## Heavy-lepton loop in g−2: why does the second term of the expansion diverge, and what replaces it?

I am computing the contribution of a loop of a heavy lepton, of mass $M$, to the anomalous moment $a=(g-2)/2$ of a light lepton, of mass $m$. I start from the spacelike representation

$$a=\frac{\alpha}{\pi}\int_0^1 dy\,(1-y)\,\Delta\alpha(t),\qquad t=-\frac{m^2y^2}{1-y}. \tag{1}$$

For $M\gg m$ I put $\Delta\alpha(t)\approx(\alpha/\pi)(-t)/(15M^2)$ and get $a\approx(\alpha/\pi)^2x^2/45$, with $x=m/M$. As a model of the tau loop in the electron's moment I take an assumed mass ratio $M/m$ = 3475, which gives $x^2/45$ = 1.84 × 10⁻⁹.

What bothers me is that I have assumed $-t\ll M^2$, while $-t$ in (1) runs to infinity. When I keep the $t^2$ term of $\Delta\alpha$ to estimate the error, I meet $\int_0^1 dy\,y^4/(1-y)$, which diverges. Is the term $x^2/45$ safe? What is the first correction when the assumption is dropped, and how large is it for my mass ratio?

---

## Answer

The term $x^2/45$ is safe, and the first correction is of relative order $x^2\ln x$. Write $a=(\alpha/\pi)^2A(x)$. I will show that for $0<x<1$

$$A(x)=\frac{x^2}{45}+x^4\left(\frac{\ln x}{70}+\frac{9}{140^2}\right)-\rho(x), \tag{2}$$

with a remainder that obeys

$$0<\rho(x)<\frac{4}{315}\,\frac{x^6\,(1-\ln x)}{1-x^2/2}. \tag{3}$$

Your divergent integral is the logarithm in (2) with its cutoff missing. The constant beside the logarithm requires the full function $\Delta\alpha$.

### Premises and notation

I use $\hbar=c=1$. The variable $t$ is the squared four-momentum of the virtual photon, negative when spacelike, and $Q^2=-t$. Both leptons are pointlike, with spin 1/2 and unit charge. The masses are pole masses, and $\alpha$ is the coupling at $t=0$, so that $\Delta\alpha(0)=0$. The symbol $a$ denotes the contribution of one diagram of order $\alpha^2$: the one-loop vertex with one heavy loop inserted in its photon line.

The insertion multiplies the photon propagator by $\Delta\alpha(t)$, and the one-loop vacuum polarisation, subtracted at $t=0$, is

$$\Delta\alpha=\frac{\alpha}{\pi}P(u),\qquad P(u)=2\int_0^1 dz\;w\,\ln(1+uw), \tag{4}$$

where $u=Q^2/M^2$ and $w=z(1-z)$. Equations (1) and (4) are the starting point, and neither assumes anything about the ratio of the masses.

The integrals over $z$ follow from Euler's beta function and its derivative with respect to $n$:

$$B_n=\int_0^1 w^n\,dz=\frac{(n!)^2}{(2n+1)!},\qquad \int_0^1 w^n\ln w\,dz=-2B_n\sum_{k=n+1}^{2n+1}\frac1k. \tag{5}$$

In particular $B_2=1/30$, $B_3=1/140$ and $B_4=1/630$.

### Where the assumption enters

It enters at one step, the expansion of the logarithm in (4) under the integral sign:

$$P(u)=2\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n}B_{n+1}u^n=\frac{u}{15}-\frac{u^2}{140}+\frac{u^3}{945}-\dots \tag{6}$$

The ratio of successive coefficients tends to $1/4$ in magnitude. The series therefore converges for $Q<2M$ and diverges for $Q>2M$. In (1) we have $u=x^2y^2/(1-y)$, and $u$ reaches 4 at a point $y_*$ given by

$$1-y_*=\frac{x^2}{\left(1+\sqrt{1+x^2}\right)^2},$$

which tends to $x^2/4$ for small $x$. However heavy the loop, there is a strip next to $y=1$ in which (6) cannot be used.

Keeping the first term of (6) over the whole range gives your result,

$$A_0=\int_0^1dy\,(1-y)\,\frac{x^2y^2}{15(1-y)}=\frac{x^2}{15}\int_0^1y^2\,dy=\frac{x^2}{45}.$$

Since $0<\ln(1+uw)<uw$ for positive $uw$, equation (4) gives $0<P(u)<u/15$ at every spacelike momentum, inside the strip as well as outside. The weight $1-y$ is positive, so

$$0<A(x)<\frac{x^2}{45}.$$

This proves decoupling without any expansion: the contribution vanishes at least as fast as $1/M^2$. It also fixes the sign of the error, since $A_0$ is an overestimate.

The integrand of $A_0$ is proportional to $y^2$, so the part of $A_0$ collected below a given $y$ is the fraction $y^3$. Half of it comes from $y<2^{-1/3}$, that is, from $Q$ below 1.75 times $m$. The light mass thus sets the momentum scale of the leading term, and the strip holds the fraction $1-y_*^3$ of it, which tends to $3x^2/4$.

### Why the next term diverges

Change the variable in (1) to $v=Q^2/m^2=y^2/(1-y)$. With $b=\sqrt{1+4/v}$ the inverse is $y=2/(1+b)$, and

$$A=\int_0^\infty dv\,W(v)\,P(x^2v),\qquad W(v)=\frac{16}{v^3\,b\,(1+b)^4}. \tag{7}$$

For $Q\gg m$ we have $b\to1$ and $W\to1/v^3$. The term of order $u^n$ in (6) then behaves at large $v$ as $x^{2n}\int dv\,v^{n-3}$. This converges for $n=1$, diverges logarithmically for $n=2$, and diverges as a power for $n\ge3$. The full integral converges, because $P(u)$ grows logarithmically at large $u$. The divergence is produced by using the polynomial beyond $Q\sim M$.

To see what a cutoff can recover, stop the integral at $1-y=\kappa x^2$, with $\kappa$ of order one. For small $x$ this means $Q^2=M^2/\kappa$. Introduce

$$S(y)=1+y+y^2+y^3,\qquad \int_0^1S\,dy=\frac{25}{12},$$

so that $y^4/(1-y)=1/(1-y)-S(y)$. The quadratic term of (6) then gives

$$-\frac{x^4}{140}\int_0^{1-\kappa x^2}\frac{y^4\,dy}{1-y}=x^4\left[\frac{\ln x}{70}+\frac{1}{140}\left(\ln\kappa+\frac{25}{12}\right)\right]+O(x^6). \tag{8}$$

The coefficient of $\ln x$ is independent of $\kappa$. It is built up in the range $m\ll Q\ll M$, where the expansion of $P$ and the asymptotic form of $W$ hold together.

The constant in (8) depends on $\kappa$, and adding a few more terms of (6) does not settle it. With the same cutoff, the term with $n\ge3$ is proportional to

$$x^{2n}\int^{1/(\kappa x^2)}dv\,v^{n-3}\;\to\;\frac{x^4\,\kappa^{2-n}}{n-2}.$$

Every higher term contributes at the same order $x^4$. To find the constant we have to keep the logarithm in (4) unexpanded.

### Dropping the assumption

Insert (4) into (1). The integrand is positive, so the two integrations may be interchanged:

$$A=2\int_0^1dz\;w\,F(x^2w),\qquad F(\epsilon)=\int_0^1dy\,(1-y)\ln\left(1+\frac{\epsilon y^2}{1-y}\right). \tag{9}$$

The argument $\epsilon=x^2w$ is at most $x^2/4$ over the whole range of $z$. Unlike $u$, it is small throughout the integration when $x$ is small. The plan is to integrate over all photon momenta first and to expand in $\epsilon$ afterwards.

**Step 1: remove the logarithm.** Put $D=1-y+\epsilon y^2$. Differentiating $F$ and using $(1-y)/D=1-\epsilon y^2/D$ gives

$$F'(\epsilon)=\int_0^1dy\,\frac{y^2(1-y)}{D}=\frac13-\epsilon\int_0^1\frac{y^4}{D}\,dy. \tag{10}$$

The last integral is your divergent one, with $1-y$ replaced by $D$. At $y=1$ the denominator now equals $\epsilon$, so the cutoff is supplied by the loop itself.

**Step 2: isolate the singular part.** From $1-y^4=(1-y)S$ and $1-y=D-\epsilon y^2$ follows the identity

$$\frac{y^4}{D}=\frac{1-2\epsilon y}{D}-S+\epsilon\,\frac{2y+y^2S}{D}.$$

The first term on the right is $-d(\ln D)/dy$. Since $D$ runs from 1 to $\epsilon$, it integrates to $-\ln\epsilon$. The second term integrates to $-25/12$. Equation (10) becomes

$$F'(\epsilon)=\frac13+\epsilon\left(\ln\epsilon+\frac{25}{12}\right)-\epsilon^2R(\epsilon),\qquad R(\epsilon)=\int_0^1\frac{2y+y^2S}{D}\,dy. \tag{11}$$

No term has been dropped in (11).

**Step 3: integrate in $\epsilon$.** We have $F(0)=0$, and the integral of $\epsilon\ln\epsilon$ is $\tfrac12\epsilon^2\ln\epsilon-\tfrac14\epsilon^2$. With $25/24-1/4=19/24$,

$$F(\epsilon)=\frac{\epsilon}{3}+\epsilon^2\left(\frac12\ln\epsilon+\frac{19}{24}\right)-r(\epsilon),\qquad r(\epsilon)=\int_0^\epsilon\eta^2R(\eta)\,d\eta. \tag{12}$$

**Step 4: integrate over $z$.** Put $\epsilon=x^2w$ in (12), so that $\tfrac12\ln\epsilon=\ln x+\tfrac12\ln w$, and insert the result into (9):

$$A=\frac{2B_2}{3}x^2+x^4\left[2B_3\ln x+\frac{19}{12}B_3+\int_0^1w^3\ln w\,dz\right]-\rho,$$

where $\rho=2\int_0^1w\,r(x^2w)\,dz$. The first coefficient is $1/45$, and the coefficient of $\ln x$ is $1/70$, in agreement with (8). From (5),

$$\int_0^1w^3\ln w\,dz=-\frac1{70}\left(\frac14+\frac15+\frac16+\frac17\right)=-\frac{319}{29400}.$$

The constant is therefore

$$\frac{19}{1680}-\frac{319}{29400}=\frac{9}{140^2},$$

which establishes (2). Its value is 4.59 × 10⁻⁴. Cutting the quadratic term off at the radius of convergence, $\kappa=1/4$ in (8), would have given 0.00498 instead.

### Bounding what is left

For $0<x<1$ we have $\epsilon<1/4$. The numerator of $R$ lies between 0 and 6, and $1\le(1-2\epsilon y)/(1-2\epsilon)$ on the interval. The logarithmic integral of step 2 then gives

$$0<R(\epsilon)<\frac{6}{1-2\epsilon}\int_0^1\frac{1-2\epsilon y}{D}\,dy=-\frac{6\ln\epsilon}{1-2\epsilon}.$$

In the integral for $r$, the factor $1/(1-2\eta)$ is largest at the upper limit, so

$$0<r(\epsilon)<\frac{\epsilon^3}{1-2\epsilon}\left(\frac23-2\ln\epsilon\right).$$

Now use $1-2\epsilon\ge1-x^2/2$, together with $B_4=1/630$ and $\int_0^1w^4\ln w\,dz=-2B_4\sigma$ from (5), where $\sigma=\sum_{k=5}^{9}1/k$:

$$0<\rho<\frac{2x^6}{1-x^2/2}\int_0^1w^4\left(\frac23-4\ln x-2\ln w\right)dz=\frac{4}{315}\,\frac{x^6}{1-x^2/2}\left(\frac16+\sigma-\ln x\right).$$

Since $\tfrac16+\sigma$ = 0.912 is less than 1, this proves (3).

As a check, $A-A_0$ can be found by integrating (7) numerically with $P(u)-u/15$ in place of $P(u)$. The table compares the outcome with the bracket in (2) at three trial values of $x$. The difference between the two is $\rho/x^4$.

| $x$ | $(A-A_0)/x^4$, numerical | $\frac{\ln x}{70}+\frac{9}{140^2}$ | $\rho/x^4$ | bound (3) divided by $x^4$ |
|---|---|---|---|---|
| 0.5 | −0.012612 | −0.0094429 | 0.00317 | 0.00614 |
| 0.1 | −0.032743 | −0.032435 | 3.08 × 10⁻⁴ | 4.21 × 10⁻⁴ |
| 0.01 | −0.065335 | −0.065329 | 5.98 × 10⁻⁶ | 7.12 × 10⁻⁶ |

In each row the remainder is positive and lies below the bound.

The ratio $x=m/M$ runs from 0.01 to 1 on a logarithmic axis in the figure, which shows the numerical $(A-A_0)/x^4$ between the bracket in (2) and the lower limit that follows from (3). As $x$ decreases, the three curves merge into one straight line of slope $1/70$ in $\ln x$. The cutoff estimate (8) with $\kappa=1/4$ has the same slope but the wrong constant, and stays above that line by 0.0045.

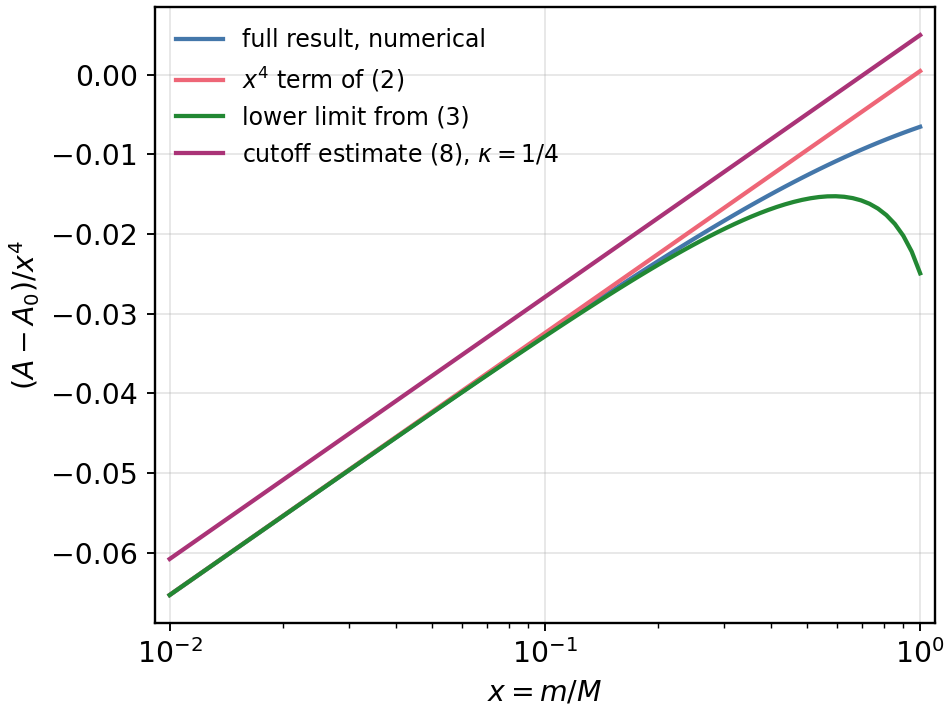

### The size for your tau loop

The following numbers belong to the model with the assumed ratio $M/m$ = 3475. It has $x^2$ = 8.28 × 10⁻⁸ and $\ln x$ = −8.153, and the prefactor is $(\alpha/\pi)^2$ = 5.40 × 10⁻⁶.

| Term | Contribution to $A$ | Contribution to $a$ |
|---|---|---|
| $x^2/45$ | 1.84 × 10⁻⁹ | 9.93 × 10⁻¹⁵ |
| $x^4\ln x/70$ | −7.99 × 10⁻¹⁶ | −4.31 × 10⁻²¹ |
| $9x^4/140^2$ | 3.15 × 10⁻¹⁸ | 1.70 × 10⁻²³ |
| whole $x^4$ correction | −7.96 × 10⁻¹⁶ | −4.29 × 10⁻²¹ |
| upper bound on $\rho$ | 6.60 × 10⁻²³ | 3.56 × 10⁻²⁸ |

The bound on the remainder is the fraction 8.3 × 10⁻⁸ of the $x^4$ correction, so that correction gives the error of the assumption to better than one part in a million.

The region $Q>2M$, where the series (6) diverges, holds the fraction 6.2 × 10⁻⁸ of the leading term. Numerical integration of (7) over that region, again with $P(u)-u/15$, shows that it supplies 6.7 percent of the correction. Most of the correction thus arises below $Q=2M$, where $P$ has a convergent expansion but already falls short of its linear term.

Relative to the leading term, the first correction is

$$\delta=x^2\left(\frac{9}{14}\ln x+\frac{81}{3920}\right),$$

which in the model equals −4.32 × 10⁻⁷. Because $A_0$ is proportional to $(M/m)^{-2}$, the same change would result from raising the mass ratio by the fraction $|\delta|/2$ = 2.2 × 10⁻⁷. Dropping the assumption $-t\ll M^2$ lowers the model's coefficient 1.84 × 10⁻⁹ by 7.96 × 10⁻¹⁶, less than one part in a million.